Dear colleague,

The low-current base leakage of your silicon transistor can be modelled by recombination through a near-midgap defect in the emitter-base space-charge region. The Sah-Noyce-Shockley result for its current density is

J = q nᵢ exp(qV/2kT) · [πkT/(2qF)] / √(τₙ₀τₚ₀).

Below are two derivations, one integrating over potential and the other over defect occupancy. Both also give the change of the ideality factor from 2 towards 1 as the defect level moves away from midgap.

CONVENTIONS AND COMMON PREMISES

Take an npn transistor, with x running from the p-type base to the n-type emitter. The elementary charge q is positive, V > 0 is the forward bias, and v = qV/kT. The electrostatic potential ψ rises with x, and F = dψ/dx > 0 is the magnitude of the field. Carriers are nondegenerate, with densities n and p and intrinsic density nᵢ.

The quasi-Fermi levels are flat across the region and separated by qV. Hence n varies as exp(qψ/kT), p varies as exp(−qψ/kT), and their product is constant:

np = N²,  N = nᵢ exp(v/2).

The defect has two charge states that differ by one electron. Its density Nₜ is uniform, and cₙ and cₚ are its capture coefficients for electrons and holes. The capture lifetimes are

τₙ₀ = 1/(cₙNₜ),  τₚ₀ = 1/(cₚNₜ),  τ = √(τₙ₀τₚ₀).

Let Eₜ be the effective level, with the degeneracy ratio of the two charge states absorbed in it, and let Eᵢ be the intrinsic level. Then

n₁ = nᵢ exp[(Eₜ−Eᵢ)/kT],  p₁ = nᵢ exp[−(Eₜ−Eᵢ)/kT],  n₁p₁ = nᵢ².

The reference plane, marked by a star, is where τₚ₀n = τₙ₀p. Together with np = N² this gives

n* = N√(τₙ₀/τₚ₀),  p* = N√(τₚ₀/τₙ₀).

The field is taken as uniform, with its value F at this plane, over the part of the region that contributes to the integral. The reduced potential y = q(ψ−ψ*)/kT then obeys dy = (qF/kT) dx.

If U is the net number of pairs that recombine per volume and time, the current density is J = q∫U dx. The base terminal supplies the holes, so J is a part of the base current density. The ideality factor m is defined by 1/m = d ln J/dv, at fixed F unless stated otherwise.

ROUTE 1: FOUR RATES, INTEGRATED OVER POTENTIAL

Let f be the fraction of defects that hold the electron. In the steady state, net electron capture equals net hole capture:

U = [n(1−f) − n₁f]/τₙ₀ = [pf − p₁(1−f)]/τₚ₀.

Solving the second equality for f gives

f = (τₚ₀n + τₙ₀p₁)/D,  D = τₚ₀(n+n₁) + τₙ₀(p+p₁).

Insert this in the hole rate. The terms in np₁ and pp₁ cancel, which leaves

U = (np − nᵢ²)/D.

Now express D through y. Since n = n*eʸ and p = p*e⁻ʸ, both capture terms have the same prefactor:

τₚ₀n = τN eʸ,  τₙ₀p = τN e⁻ʸ.

Their sum is 2τN cosh y. The two emission terms do not depend on position, and they define a number b:

b = (τₚ₀n₁ + τₙ₀p₁)/(2τN)
  = exp(−v/2) cosh[(Eₜ−Eᵢ)/kT + ½ ln(τₚ₀/τₙ₀)].

Hence D = 2τN(cosh y + b). The numerator is nᵢ²(eᵛ−1) = 2nᵢN sinh(v/2), so

U = (nᵢ/τ) sinh(v/2) / (cosh y + b).

The rate is greatest at y = 0, which is the reference plane. Integrating over x, with the limits extended to infinity, gives

J = q (nᵢ/τ) sinh(v/2) · (kT/qF) · K(b),
K(b) = ∫ dy/(cosh y + b), from −∞ to ∞.

To evaluate K, set t = tanh(y/2). Then cosh y = (1+t²)/(1−t²) and dy = 2dt/(1−t²), and

K(b) = 2∫ dt/[(1+b) + (1−b)t²], from −1 to 1.

This is an elementary integral in each range of b:

b < 1:  K = 2 arccos(b)/√(1−b²)
b = 1:  K = 2
b > 1:  K = 2 arcosh(b)/√(b²−1)

For a near-midgap level in the sense b ≪ 1, K tends to K(0) = π. For eᵛ ≫ 1, sinh(v/2) tends to exp(v/2)/2. The two limits together give

J = q nᵢ exp(v/2) · [πkT/(2qF)]/τ,

which is the stated result.

The same K gives the ideality factor. At fixed F and for eᵛ ≫ 1, J is proportional to exp(v/2)K(b), while b is proportional to exp(−v/2). Therefore

1/m = ½[1 − bK′(b)/K(b)].

Differentiating the closed forms gives, on both sides of b = 1,

1/m = ½[1 + (b² − 2b/K)/(b²−1)].

Three cases follow.

As b → 0, m → 2.

At b = 1, the integral over t gives K′(1) = −2/3. With K(1) = 2 this yields 1/m = 2/3, so m = 3/2.

As b → ∞, K approaches 2 ln(2b)/b, and 1/m approaches 1 − 1/(2 ln 2b). The ideality factor therefore tends to 1, but logarithmically.

For a level in the upper half of the gap with τₚ₀n₁ ≫ τₙ₀p₁, b = √(τₚ₀/τₙ₀) n₁/(2N). With equal lifetimes, m = 3/2 is thus reached at n₁ = 2N. The passage of n₁ through nᵢ exp(qV/2kT) lies within a gradual crossover. For a level in the lower half, p₁ takes the part of n₁ and the two lifetimes change places.

ROUTE 2: CAPTURE BALANCE, INTEGRATED OVER OCCUPANCY

This route starts again from the individual capture events and does not use the quotient for U. First neglect both emission processes. Every electron captured must then be followed by a hole:

U = n(1−f)/τₙ₀ = pf/τₚ₀.

The second equality fixes the occupancy ratio,

f/(1−f) = τₚ₀n/(τₙ₀p).

The reference plane is therefore where half of the defects are filled. On its base side the defects are mostly empty and wait for electrons. On its emitter side they are mostly filled and wait for holes.

Multiply the two expressions for U. The carrier densities enter through their product alone, which is constant:

U² = np f(1−f)/(τₙ₀τₚ₀),  so  U = (N/τ) √[f(1−f)].

At f = 1/2 the rate has its maximum N/(2τ).

Next find how f changes with position. The logarithm of n rises at the rate qF/kT and that of p falls at the same rate, so

d ln[f/(1−f)]/dx = 2qF/kT,
df/dx = (2qF/kT) f(1−f).

The occupancy rises monotonically from 0 to 1 across the region and can replace x as the variable of integration:

J = q∫U dx = q (N/τ) · (kT/2qF) · ∫ df/√[f(1−f)], from 0 to 1.

With f = sin²θ, df = 2 sin θ cos θ dθ and the square root is sin θ cos θ. The integral is 2∫dθ from 0 to π/2, which equals π. Hence

J = q nᵢ exp(v/2) · [πkT/(2qF)]/τ,

in agreement with Route 1. The factor 2 in the denominator comes from the occupancy ratio, which changes twice as fast as either carrier density. At fixed F the exponent gives m = 2.

For a level far above midgap, electron emission has to be restored. Hole emission is still left out, under the conditions eᵛ ≫ 1 and τₚ₀n₁ ≫ τₙ₀p₁. The balance becomes

[n(1−f) − n₁f]/τₙ₀ = pf/τₚ₀.

Consider the zone where n ≪ n₁ and τₙ₀p ≪ τₚ₀n₁. There an electron is emitted far more often than a hole arrives, and f = n/n₁. The recombination rate is then

U = pf/τₚ₀ = N²/(τₚ₀n₁),

which is the same at every position in the zone. This plateau ends on the emitter side at n = n₁ and on the base side at τₙ₀p = τₚ₀n₁.

Near the emitter-side end the hole term in the balance is small, so f = n/(n+n₁). The plateau rate is multiplied by 1/(1+eˢ), with s = ln(n/n₁). Near the other end it is multiplied by the same function, with s = ln[τₙ₀p/(τₚ₀n₁)]. Starting from a point in the plateau at a reduced distance S from an end,

∫ ds/(1+eˢ), from −S to ∞,  equals  ln(1+e^S) = S + ln(1+e^−S).

For large S this is S, so each soft end counts as a sharp end at s = 0. The reduced width of the plateau is the logarithm of the ratio of n at its two ends:

W = ln[τₚ₀n₁²/(τₙ₀N²)].

The current density for W ≫ 1 is therefore

J = q · N²/(τₚ₀n₁) · (kT/qF) · W.

Since N² grows as eᵛ and dW/dv = −1, the slope is 1/m = 1 − 1/W. Under the same conditions W = 2 ln(2b), so both the current and the slope agree with the large-b limit of Route 1. Exchanging electrons and holes gives the result for a level far below midgap.

WHAT EACH ROUTE ASSUMES

Both routes assume nondegenerate carriers, flat quasi-Fermi levels, a steady state, one two-state defect of uniform density, and capture coefficients that do not depend on the field. Both take F as uniform over the contributing zone and extend the integral to infinity.

The uniform field is needed to first order in a weaker form. If 1/F is replaced by (1/F)(1 − ay) with a constant a, the extra term is odd in y. The weight 1/(cosh y + b) is even, so a constant relative gradient of 1/F contributes nothing to J.

Route 1 keeps all four capture and emission rates and uses n₁p₁ = nᵢ², which is detailed balance. It needs neither b ≪ 1 nor eᵛ ≫ 1 until the last step. Its formula with sinh(v/2) and K(b) holds for every V > 0 and every level position, under the common premises.

Route 2 needs no detailed balance for the near-midgap result, because no emission rate occurs in it. In return it assumes from the start that emission can be dropped near the reference plane. For electrons this requires n₁ ≪ n*, and for holes p₁ ≪ p*. Together the two conditions amount to b ≪ 1. It also drops the thermal generation that makes the current vanish at V = 0, and so requires eᵛ ≫ 1. Its plateau formula requires W ≫ 1 instead of b ≪ 1.

Route 1 bounds the cost of dropping b. The difference between 1/cosh y and 1/(cosh y + b) is at most b/cosh²y, whose integral is 2b. Therefore 0 ≤ π − K(b) ≤ 2b, and the relative error in J is at most 2b/π.

NUMBERS FOR A MODEL EMITTER-BASE JUNCTION

Take T = 300 K and V = 0.4 V. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The other parameters are assumed: nᵢ = 10¹⁰ cm⁻³, a uniform base doping N_B = 10¹⁷ cm⁻³, τₙ₀ = 10⁻⁷ s, τₚ₀ = 4 × 10⁻⁷ s, and a level 0.05 eV above Eᵢ. The emitter is uniformly doped and assumed to be more heavily doped than the base. The currents below are those of this model.

The field at the reference plane follows from Poisson's equation. Let η be the potential above the neutral base in units of kT/q. With p = N_B e^−η and electrons neglected in the space charge on the base side of the plane,

d(F²)/dη = (2kT N_B/ε)(1 − e^−η),
F² = (2kT N_B/ε) g(η),  g(η) = η − 1 + e^−η,

where ε is the permittivity. At the plane p = p*, so

η* = ln(N_B/nᵢ) − v/2 − ½ ln(τₚ₀/τₙ₀).

This plane lies in the base. In the depletion approximation the more lightly doped base takes more than half of the total potential drop. With emitter doping N_E, half of that drop is ½ ln(N_B N_E/nᵢ²) − v/2, which exceeds η* because N_E > N_B and τₚ₀ > τₙ₀.

The values are η* = 7.69 and F = 7.31 × 10⁴ V/cm. The effective width πkT/(2qF) is 5.55 nm, and the stated result gives

J = 1.02 × 10⁻⁵ A/cm².

Here b = 0.00304, so dropping it changes J by a fraction of at most 0.00193. Numerical integration of the Route 1 rate in the same uniform field, with all four processes kept, gives 1.02 × 10⁻⁵ A/cm².

The bias also changes F, because the reference plane moves down the potential as V grows. From dη*/dv = −1/2 and the expression for F²,

1/m = 1/2 + (1 − e^−η*)/(4g(η*)).

This gives m = 1.86. In this model the falling field therefore brings the ideality factor below 2 even for a level with small b.

For comparison, move the level to an assumed 0.3 eV above Eᵢ and hold F fixed. Then b = 47.9, and Route 1 gives m = 1.12. The plateau formula of Route 2 gives m = 1.12. At this bias the displaced level has left the regime of ideality factor 2 and is approaching 1 through the logarithm in W.

How far above Eᵢ must the level lie for the ideality factor to fall from 2 to 3/2? The plot shows m from Route 1 against Eₜ−Eᵢ for three biases, with F held fixed, T = 300 K, τₙ₀ = 10⁻⁷ s and τₚ₀ = 4 × 10⁻⁷ s. At V = 0.4 V the curve crosses 3/2 at 0.200 eV, and a larger bias moves this gradual crossover farther from Eᵢ.

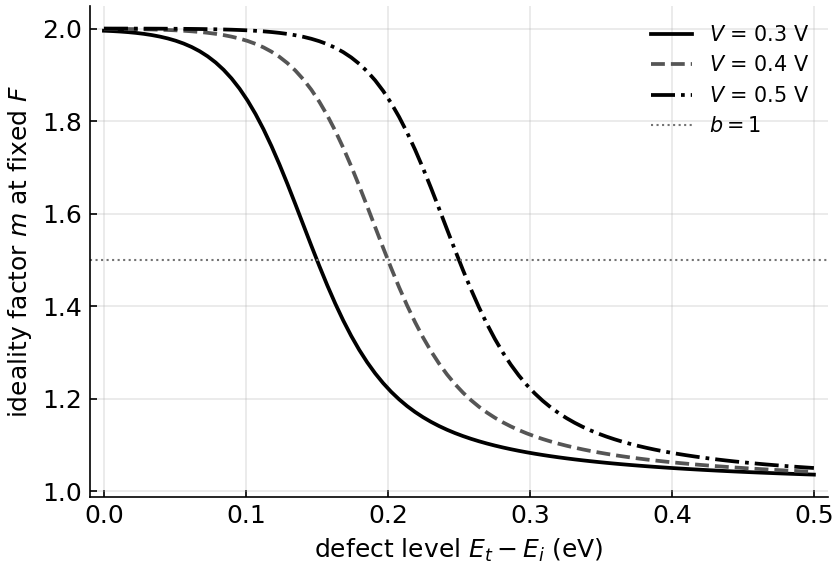

